Suppression law for the Fourier multiport

1. Setting and statement

Modes. Take N ≥ 2 orthonormal input modes j = 0, …, N−1 with boson operators, [b_j, b_l†] = δ_jl and [b_j†, b_l†] = 0. All particles share one internal state. Mode labels are read mod N, and ≡ means equality mod N. Sums and products over labels run from 0 to N−1. The Fourier multiport is

U_jk = ω^(jk)/√N,  ω = exp(2πi/N).  (1)

For integer m the geometric series gives

Σ_j ω^(jm) = N if m ≡ 0, and 0 otherwise.  (2)

Hence U is unitary. The output modes k are defined by

c_k† = Σ_j U_jk* b_j†,  equivalently  b_j† = Σ_k U_jk c_k†.  (3)

By unitarity the c_k obey the boson commutation rules too.

Ring. Let the input modes be the sites of a ring lattice of spacing d, one orbital per site, with site j at arc length jd. By (3), mode k has amplitude exp(i q_k jd)/√N on site j, where q_k = −2πk/(Nd), defined mod 2π/d. Projecting the atoms on the quasi-momenta ħq_k therefore measures the output occupations of the multiport.

States. The input has one boson per mode:

|Ψ⟩ = b_0† b_1† … b_(N−1)† |vac⟩.  (4)

An output is a pattern n = (n_0, …, n_(N−1)) with Σ_k n_k = N. Its normalised state is

|n⟩ = Π_k [(c_k†)^(n_k)/√(n_k!)] |vac⟩.  (5)

Its amplitude is A(n) = ⟨n|Ψ⟩ and its probability is P(n) = |A(n)|². The sum of its mode labels, counted with multiplicity, is

K(n) = Σ_k k n_k.  (6)

Suppression law:

P(n) = 0 unless K(n) ≡ 0.  (7)

On the ring the total quasi-momentum is −2πħK/(Nd). The law says that it must be a multiple of 2πħ/d.

Corollary. The one-per-mode output has K = N(N−1)/2. For even N this equals N(N/2 − 1) + N/2 ≡ N/2, so the output is forbidden. For odd N the number (N−1)/2 is an integer, K ≡ 0, and (7) does not exclude it.

2. Route A: translation symmetry in Fock space

Step 1. Define the translation by one site:

T b_j† T⁻¹ = b_(j+1)†,  T|vac⟩ = |vac⟩.  (8)

T permutes the orthonormal basis of site-occupation states, so it is unitary.

Step 2. Apply T to the input. Inserting T⁻¹T between the factors of (4) gives

T|Ψ⟩ = b_1† b_2† … b_(N−1)† b_0† |vac⟩.

Boson creation operators commute, so b_0† moves to the front with no sign:

T|Ψ⟩ = |Ψ⟩.  (9)

Step 3. Apply T to an output mode. Use (3) and put l = j + 1. Since ω^N = 1, the term that wraps round the ring has the same form as the rest:

T c_k† T⁻¹ = (1/√N) Σ_j ω^(−jk) b_(j+1)† = (1/√N) Σ_l ω^(−(l−1)k) b_l† = ω^k c_k†.  (10)

Step 4. Apply T to an output state. Each of the n_k factors c_k† in (5) supplies one factor ω^k, so

T|n⟩ = ω^K |n⟩.  (11)

Unitarity gives T†|n⟩ = ω^(−K)|n⟩. The adjoint of this relation is ⟨n|T = ω^K ⟨n|.

Step 5. Evaluate ⟨n|T|Ψ⟩ twice. With T acting to the right it is A(n). With T acting to the left it is ω^K A(n). Thus

(1 − ω^K) A(n) = 0.  (12)

The bracket is nonzero unless K ≡ 0. This proves (7).

3. Route B: expansion of a circulant determinant

Step 1. Turn the state into a polynomial. Insert the second form of (3) into (4). The c_k† commute, so they multiply like ordinary variables x_k:

|Ψ⟩ = N^(−N/2) F(c_0†, …, c_(N−1)†) |vac⟩,

F(x) = Π_j λ_j,  λ_j = Σ_k ω^(jk) x_k.  (13)

F is homogeneous of degree N. Let D(n) be the coefficient of the monomial Π_k x_k^(n_k) in F. By (5), that monomial in the c_k† turns the vacuum into √(Π_k n_k!) |n⟩. The states |n⟩ are orthonormal, so

A(n) = N^(−N/2) D(n) √(Π_k n_k!),  P(n) = |D(n)|² (Π_k n_k!)/N^N.  (14)

Step 2. Recognise the λ_j as eigenvalues. Define the N × N circulant matrix C_rs = x_(s−r). With k = s − r,

(CU)_rj = (1/√N) Σ_s x_(s−r) ω^(sj) = (ω^(rj)/√N) Σ_k x_k ω^(jk) = U_rj λ_j.

So U†CU is diagonal with entries λ_j, and

F(x) = det C.  (15)

Step 3. Expand by the Leibniz formula, a sum over the permutations σ of 0, …, N−1:

F(x) = Σ_σ sgn(σ) Π_r x_(σ(r)−r).  (16)

Call k_r = (σ(r) − r) mod N, taken in 0, …, N−1, the step of σ at r. A permutation contributes to the monomial of n when it has n_k steps of length k for each k. Therefore

D(n) = (number of even σ with these steps) − (number of odd σ with these steps).  (17)

In particular D(n) is an integer.

Step 4. Add up the steps of one permutation. Write k_r = σ(r) − r + N e_r, with e_r = 1 if σ(r) < r and e_r = 0 otherwise. The values σ(r) are the values r in another order, so Σ_r σ(r) = Σ_r r. Hence

K = Σ_r k_r = N Σ_r e_r ≡ 0.  (18)

Step 5. If K(n) is not a multiple of N, no permutation has the required steps. Both counts in (17) are zero, so D(n) = 0, and (14) gives P(n) = 0. This proves (7) again.

For N = 2, F = x_0² − x_1². Then (14) gives P(2,0) = P(0,2) = 1/2 and P(1,1) = 0.

4. Six Cs-133 atoms on six sites

A neutral Cs-133 atom has 133 nucleons and 55 electrons. This is an even number of fermions, so the atom is a boson. Model the atoms as non-interacting and in one internal state, one per site. With an assumed spacing d = 500 nm, the wave numbers q_k of the model ring are 2π/(6d) = 2.09 × 10⁶ m⁻¹ apart.

Number of forbidden outputs. Let M be the number of patterns with K ≡ 0. By (2),

M = (1/N) Σ_m Σ_n ω^(mK(n)).

The inner sum is the coefficient of t^N in Π_k 1/(1 − tω^(mk)). Let g be the least positive integer with ω^(mg) = 1. The numbers ω^(mk) then run N/g times through the g-th roots of unity, and the product is (1 − t^g)^(−N/g). Its t^N coefficient is the binomial coefficient binom(2N/g − 1, N/g).

For N = 6 the values m = 0, …, 5 have g = 1, 6, 3, 2, 3, 6. The term m = 0 counts all patterns, 462 in number, and

M = (462 + 10 + 2 × 3 + 2 × 1)/6 = 80.

The law forbids the other 382 patterns.

Where do the surviving patterns lie among all the outputs? The steps show the number of patterns at each integer K for N = 6, and the points mark the multiples of 6, which together hold the 80 patterns that (7) does not exclude. Every other step is forbidden, including the central one at K = 15, which contains the one-per-mode output.

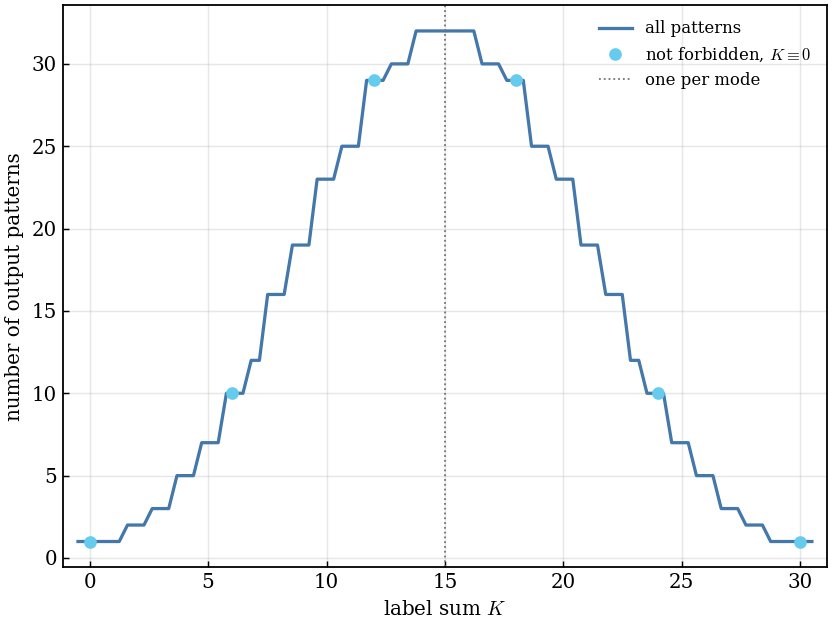

Probabilities. Put η = ω², a cube root of unity. Since ω³ = −1,

λ_j = y_0 + η^j y_1 + η^(2j) y_2,  (y_0, y_1, y_2) = (x_0 ± x_3, x_2 ± x_5, x_4 ± x_1),

with the upper signs for even j and the lower signs for odd j. Within each group η^j runs through the three cube roots of unity. The three factors of a group multiply to

G(y_0, y_1, y_2) = y_0³ + y_1³ + y_2³ − 3y_0y_1y_2.

So

F = G(x_0 + x_3, x_2 + x_5, x_4 + x_1) G(x_0 − x_3, x_2 − x_5, x_4 − x_1).  (19)

Read D from (19) and take P from (14):

n = (6,0,0,0,0,0):  K = 0,  D = 1,  P = 0.0154
n = (4,1,0,0,0,1):  K = 6,  D = -6,  P = 0.0185
n = (4,0,0,2,0,0):  K = 6,  D = -3,  P = 0.00926
n = (3,1,1,1,0,0):  K = 6,  D = 12,  P = 0.0185
n = (2,1,0,2,0,1):  K = 12,  D = 0,  P = 0
n = (5,1,0,0,0,0):  K = 1,  D = 0,  P = 0
n = (1,1,1,1,1,1):  K = 15,  D = 0,  P = 0

The converse of (7) is false. The pattern (2,1,0,2,0,1) has K ≡ 0 and yet vanishes. Its steps are 0, 0, 1, 3, 3, 5, so four sites move, in two swaps or in one 4-cycle.

• Two swaps: the neighbours r and r+1, and the one pair of opposite sites that contains neither. This gives six even permutations.
• One 4-cycle: r → r+1 → r+4 → r+3 → r. The other cyclic orders of the steps revisit a site too early. This gives six odd permutations.

The two counts cancel in (17).

Mean occupations. In the state (4), ⟨b_j† b_l⟩ = δ_jl, so ⟨c_k† c_k⟩ = Σ_j |U_jk|² = 1. Each quasi-momentum holds one atom on average, while the outcome with one atom in each has probability zero.

5. What each route assumes

Both routes. The particles are identical bosons in one internal state. The modes are orthonormal and related by (1) and (3). All particles are counted in K.

Indistinguishability cannot be dropped. Give the N atoms mutually orthogonal internal states. Each then takes each label k with probability 1/N, independently of the others. Whatever the first N−1 labels are, the last makes K mod N uniform. For six such atoms the patterns forbidden by (7) carry a total probability of 5/6, and the one-per-mode output has probability 6!/6⁶ = 0.0154.

Route A. It uses two eigenvalue relations: (9) for the input and (10) for the output modes. Bose statistics and the form (4) serve to establish (9); step 5 needs neither. It gives no values for the allowed probabilities, but it extends in three ways.

• Any input with T|Φ⟩ = ω^p|Φ⟩ obeys (ω^p − ω^K)⟨n|Φ⟩ = 0, so its outputs have K ≡ p. Any equal number of bosons on every site gives p = 0.

• Evolution under a Hamiltonian that commutes with T preserves (9). Take

H = −J Σ_j (b_(j+1)† b_j + b_j† b_(j+1)) + (V/2) Σ_j b_j† b_j† b_j b_j,

with hopping J and on-site interaction V the same on all sites. T merely relabels the terms of H. So (7) holds after evolution under H for any time and any V.

• For fermions, moving b_0† to the front in step 2 gives the sign (−1)^(N−1). For even N this is ω^(N/2), and the rule becomes K ≡ N/2, which the one-per-mode output satisfies.

Route B. It uses no symmetry operator on Fock space. It needs three properties.

• The input is the product (4) with each site occupied once, so that each eigenvalue λ_j appears once in F.

• Each creation operator transforms linearly by (3), with no interaction between preparation and projection, so that F is a product of linear forms.

• The creation operators commute, so that D(n) is the coefficient of an ordinary polynomial.

Under these premises (14) and (17) give every output probability, including the zeros with K ≡ 0 that (12) leaves undecided.